# Slowest gettering time of a wafer with a finite-rate back-side sink

## 1. Premises and conventions

Ni is dissolved in a wafer whose back carries a layer of cavities. After cooling to a constant hold temperature, the dissolved concentration exceeds the value that balances the Ni held by the cavities. This excess drives Ni into the cavity layer.

- The coordinate $x$ runs from the front surface, $x=0$, to the inner edge of the cavity layer, $x=W$. The concentration $C(x,t)$ depends on depth and time alone.
- Ni moves by Fick's law, with flux $J=-D\,\partial C/\partial x$ and constant diffusivity $D>0$.
- Between front and cavity layer, Ni is neither trapped nor precipitated nor released.
- The front is reflecting: $J(0,t)=0$.
- The cavity layer takes up Ni at a rate proportional to the local excess: $J(W,t)=s\,[C(W,t)-C_s]$.
- The balance concentration $C_s$ and the capture velocity $s>0$ stay constant during the hold. The layer therefore does not fill up.

Sought: the longest decay time in the relaxation of $C$ towards $C_s$.

## 2. Dimensionless problem

Define the excess, the scaled depth, the scaled time and the sink number:

$$u=C-C_s,\qquad \xi=\frac{x}{W},\qquad \theta=\frac{Dt}{W^2},\qquad B=\frac{sW}{D}.$$

Conservation of Ni gives $\partial C/\partial t=-\partial J/\partial x=D\,\partial^2C/\partial x^2$. Since $C_s$ is constant, $u$ obeys the same equation. In scaled variables:

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad
\left.\frac{\partial u}{\partial\xi}\right|_{0}=0,\qquad
\left.\frac{\partial u}{\partial\xi}\right|_{1}=-B\,u(1,\theta).$$

The last condition is $-(D/W)\,\partial u/\partial\xi=su$, multiplied by $-W/D$. Both boundary conditions are homogeneous, so solutions can be superposed.

## 3. Every mode decays

Insert $u=X(\xi)\,T(\theta)$ and divide by $XT$:

$$\frac{T'}{T}=\frac{X''}{X}=-\lambda .$$

One side depends on $\theta$, the other on $\xi$, so $\lambda$ is constant. Hence $T\propto e^{-\lambda\theta}$ and

$$-X''=\lambda X,\qquad X'(0)=0,\qquad X'(1)=-B\,X(1).$$

To fix the sign of $\lambda$, multiply by $X^*$ and integrate by parts:

$$\lambda\int_0^1|X|^2d\xi=-\big[X^*X'\big]_0^1+\int_0^1|X'|^2d\xi
=B\,|X(1)|^2+\int_0^1|X'|^2d\xi .$$

The right side is real and non-negative, so $\lambda$ is too. If $\lambda=0$, both terms on the right vanish. Then $X$ is constant and $X(1)=0$, so $X=0$, which is no mode. Therefore $\lambda>0$, and we may write $\lambda=q^2$ with $q>0$.

## 4. Condition for $q$

The general solution is $X=a\cos q\xi+b\sin q\xi$. The front condition gives $X'(0)=bq=0$, so $b=0$. With $X=\cos q\xi$, the back condition reads

$$q\sin q=B\cos q .$$

If $\cos q$ were zero, the left side would be $\pm q\neq0$, a contradiction. Division by $\cos q$ is therefore allowed:

$$\boxed{\,q\tan q=B=\frac{sW}{D}\,}$$

**Location of the roots.** Since $B>0$, a root needs $\tan q>0$. This restricts $q$ to the intervals $\big((n-1)\pi,\,(n-\tfrac12)\pi\big)$, $n=1,2,\dots$ There

$$\frac{d}{dq}(q\tan q)=\tan q+\frac{q}{\cos^2q}>0,$$

and $q\tan q$ rises from 0 to infinity. Each interval holds one root, $q_n$. In particular,

$$0<q_1<\frac{\pi}{2},\qquad q_n>\pi>2q_1\quad(n\ge2).$$

## 5. Slowest time

Mode $n$ decays as $e^{-q_n^2\theta}=e^{-t/\tau_n}$ with $\tau_n=W^2/(Dq_n^2)$. The smallest root gives the longest time:

$$\boxed{\,\tau_1=\frac{W^2}{D\,q_1^2},\qquad q_1\tan q_1=\frac{sW}{D},\qquad 0<q_1<\frac{\pi}{2}\,}$$

From $q_n>2q_1$ it follows that $\tau_n<\tau_1/4$ for all $n\ge2$.

## 6. The slowest mode is present

**Orthogonality.** For two modes $X_m,X_n$ with $m\ne n$,

$$(q_m^2-q_n^2)\int_0^1X_mX_n\,d\xi=\big[X_mX_n'-X_nX_m'\big]_0^1=0 .$$

The bracket vanishes at 0 because both slopes vanish. At 1 it equals $-BX_mX_n+BX_nX_m=0$. The problem is a regular Sturm–Liouville problem, so its modes are also complete. A square-integrable initial excess $u_0(\xi)$ evolves as

$$u=\sum_{n\ge1}a_n\cos(q_n\xi)\,e^{-t/\tau_n},\qquad
a_n=\frac{\int_0^1u_0\cos(q_n\xi)\,d\xi}{\int_0^1\cos^2(q_n\xi)\,d\xi}.$$

Because $q_1<\pi/2$, the function $\cos q_1\xi$ is positive on the whole wafer. Any non-negative initial excess with non-zero total thus has $a_1>0$: its late decay is set by $\tau_1$.

**Uniform start.** Take $u_0$ constant. Let $F(t)$ be the total excess divided by its initial value. The two integrals needed are

$$\int_0^1\cos q\xi\,d\xi=\frac{\sin q}{q},\qquad
\int_0^1\cos^2q\xi\,d\xi=\frac{q+\sin q\cos q}{2q}.$$

Integrating the series over the wafer gives

$$F(t)=\sum_{n\ge1}w_n\,e^{-t/\tau_n},\qquad
w_n=\frac{2\sin^2q_n}{q_n\,(q_n+\sin q_n\cos q_n)} .$$

From $\tan q=B/q$ follow $\sin^2q=B^2/(q^2+B^2)$ and $\sin q\cos q=Bq/(q^2+B^2)$. Hence

$$w_n=\frac{2B^2}{q_n^2\,(q_n^2+B^2+B)}>0 .$$

Each $w_n$ is the squared projection of the constant function 1 on a normalised mode. Parseval's theorem then gives $\sum_nw_n=\int_0^11^2d\xi=1$.

**Bounds on the remaining excess.** Keeping the first term gives a lower bound. Replacing every $\tau_n$ by the larger $\tau_1$ gives an upper bound. For $t>0$:

$$w_1e^{-t/\tau_1}<F(t)<e^{-t/\tau_1}.$$

Let $t_\varphi$ be the time at which $F=\varphi$, with $0<\varphi<1$. Taking logarithms,

$$\tau_1\ln\frac{w_1}{\varphi}<t_\varphi<\tau_1\ln\frac1\varphi .$$

## 7. Splitting into capture and transport

Use $1/B=\cot q_1/q_1$ to separate $W/s=W^2/(DB)$ from $\tau_1$:

$$\tau_1=\frac{W}{s}+f(q_1)\,\frac{W^2}{D},\qquad f(q)=\frac{1-q\cot q}{q^2}.$$

This is an identity. To bound $f$, start from the product $\sin q=q\prod_{m\ge1}\big(1-q^2/m^2\pi^2\big)$. For $0<q<\pi$ its logarithmic derivative is

$$\cot q=\frac1q-\sum_{m\ge1}\frac{2q}{m^2\pi^2-q^2}
\quad\Longrightarrow\quad
f(q)=\sum_{m\ge1}\frac{2}{m^2\pi^2-q^2}.$$

Every term grows with $q$, so $f$ grows too. Its end values on $(0,\pi/2)$ are

$$f(0^+)=\frac{2}{\pi^2}\sum_{m\ge1}\frac1{m^2}=\frac{2}{\pi^2}\cdot\frac{\pi^2}{6}=\frac13,\qquad
f\!\left(\frac\pi2\right)=\frac{4}{\pi^2},$$

the second because $\cot(\pi/2)=0$. Therefore, for every $s>0$,

$$\boxed{\,\frac Ws+\frac{W^2}{3D}<\tau_1<\frac Ws+\frac{4W^2}{\pi^2D}\,}$$

**Meaning of the two parts.** In the slowest mode, Ni balance over the wafer reads $W\bar u/\tau_1=s\,u(W)$, where $\bar u$ is the depth average. Thus

$$\tau_1=\frac Ws\,\frac{\bar u}{u(W)}=\frac Ws+\frac Ws\,\frac{\bar u-u(W)}{u(W)} .$$

The first part is the time for a flat profile. The second arises because the average excess lies above the excess at the sink; it equals $f(q_1)W^2/D$.

## 8. Limits

Hold $W$ and $D$ fixed.

**Weak sink, $s\to0$.** Then $B\to0$. Dividing the identity of section 7 by $W/s$ gives

$$\frac{\tau_1}{W/s}=1+f(q_1)\,B\;\to\;1,$$

since $f$ is bounded. The ratio tends to 1, while the difference $\tau_1-W/s$ tends to $W^2/(3D)$, because $q_1\to0$ and $f\to1/3$.

**Perfect sink, $s\to\infty$.** Then $B\to\infty$ and $q_1\to\pi/2$. The capture part $W/s$ vanishes and $f\to4/\pi^2$:

$$\tau_1\to\frac{4W^2}{\pi^2D}.$$

## 9. Which parameter controls the time

Take the logarithmic derivative of $B=q_1\tan q_1$:

$$\frac{d\ln B}{d\ln q_1}=1+\frac{q_1}{\sin q_1\cos q_1}=1+\frac{q_1^2+B^2}{B}=\frac{B+B^2+q_1^2}{B}.$$

Define

$$\sigma=2\,\frac{d\ln q_1}{d\ln B}=\frac{2B}{B+B^2+q_1^2}.$$

Since $\sin q_1\cos q_1<q_1$, the derivative $d\ln B/d\ln q_1$ exceeds 2, so $0<\sigma<1$. With $\ln\tau_1=2\ln W-\ln D-2\ln q_1$ and $B=sW/D$,

$$\frac{\partial\ln\tau_1}{\partial\ln s}=-\sigma,\qquad
\frac{\partial\ln\tau_1}{\partial\ln D}=-(1-\sigma),\qquad
\frac{\partial\ln\tau_1}{\partial\ln W}=2-\sigma .$$

A faster sink and faster diffusion both shorten $\tau_1$; their exponents add up to $-1$. For a weak sink $q_1^2/B\to1$, so $\sigma\to1$ and $\tau_1$ scales as $W/s$. For a perfect sink $\sigma\to0$ and $\tau_1$ scales as $W^2/D$.

## 10. Numerical illustration: Ni and a back-side cavity layer

Take a model wafer with $W=$ 300 µm. At the hold temperature, the assumed Ni diffusivity is $D=$ 10⁻⁵ cm²/s and the assumed capture velocity of the cavity layer is $s=$ 5 × 10⁻⁴ cm/s. The initial excess is uniform. The results belong to this model.

1. Sink number: $B=sW/D=$ 1.50.
2. Smallest root of $q\tan q=B$: $q_1=$ 0.9882.
3. Slowest time: $\tau_1=W^2/(Dq_1^2)=$ 92.2 s.

The splitting of section 7 gives:

| Quantity | Value (s) |
|---|---|
| Capture part $W/s$ | 60 |
| Transport part $f(q_1)W^2/D$ | 32.2 |
| Lower bound on $\tau_1$ | 90 |
| Upper bound on $\tau_1$ | 96.5 |
| Perfect-sink time $4W^2/(\pi^2D)$ | 36.5 |

The capture part is the larger one. The exponents agree with this: $\sigma=$ 0.635, so $\tau_1$ responds more strongly to a small relative change of $s$ than to the same relative change of $D$. In the slowest mode, the excess at the front is $1/\cos q_1=$ 1.82 times the excess at the cavity layer.

The plot below shows $\tau_1$ against the capture velocity $s$, with $W=$ 300 µm and $D=$ 10⁻⁵ cm²/s held fixed. For a weak sink $\tau_1$ follows the capture part $W/s$; for a strong sink it levels off towards the perfect-sink time of 36.5 s. The model wafer lies in the crossover, where $\tau_1$ is clearly longer than either of these two times.

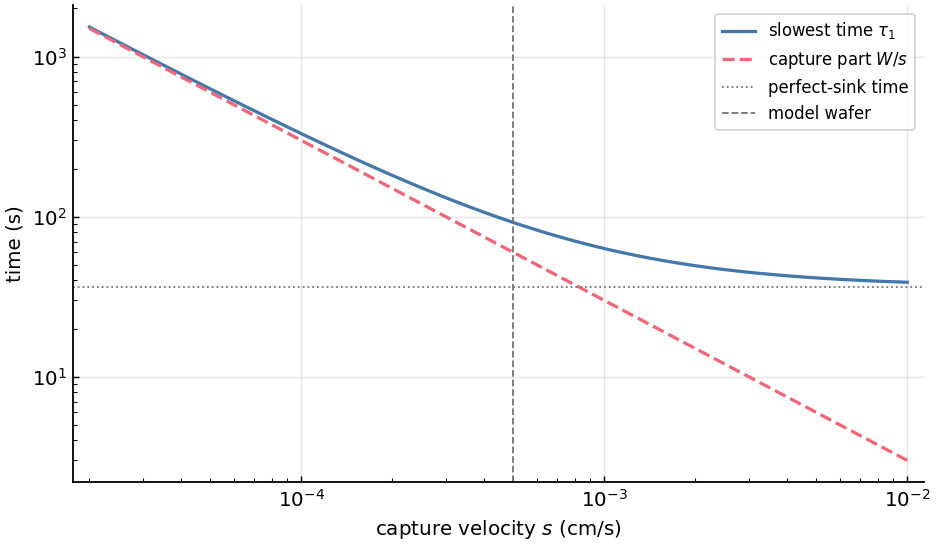

Let the target be a remaining fraction $\varphi=$ 0.01 of the initial excess. The weight of the slowest mode is $w_1=$ 0.975, and section 6 places the required hold time between 422.0 s and 424.4 s.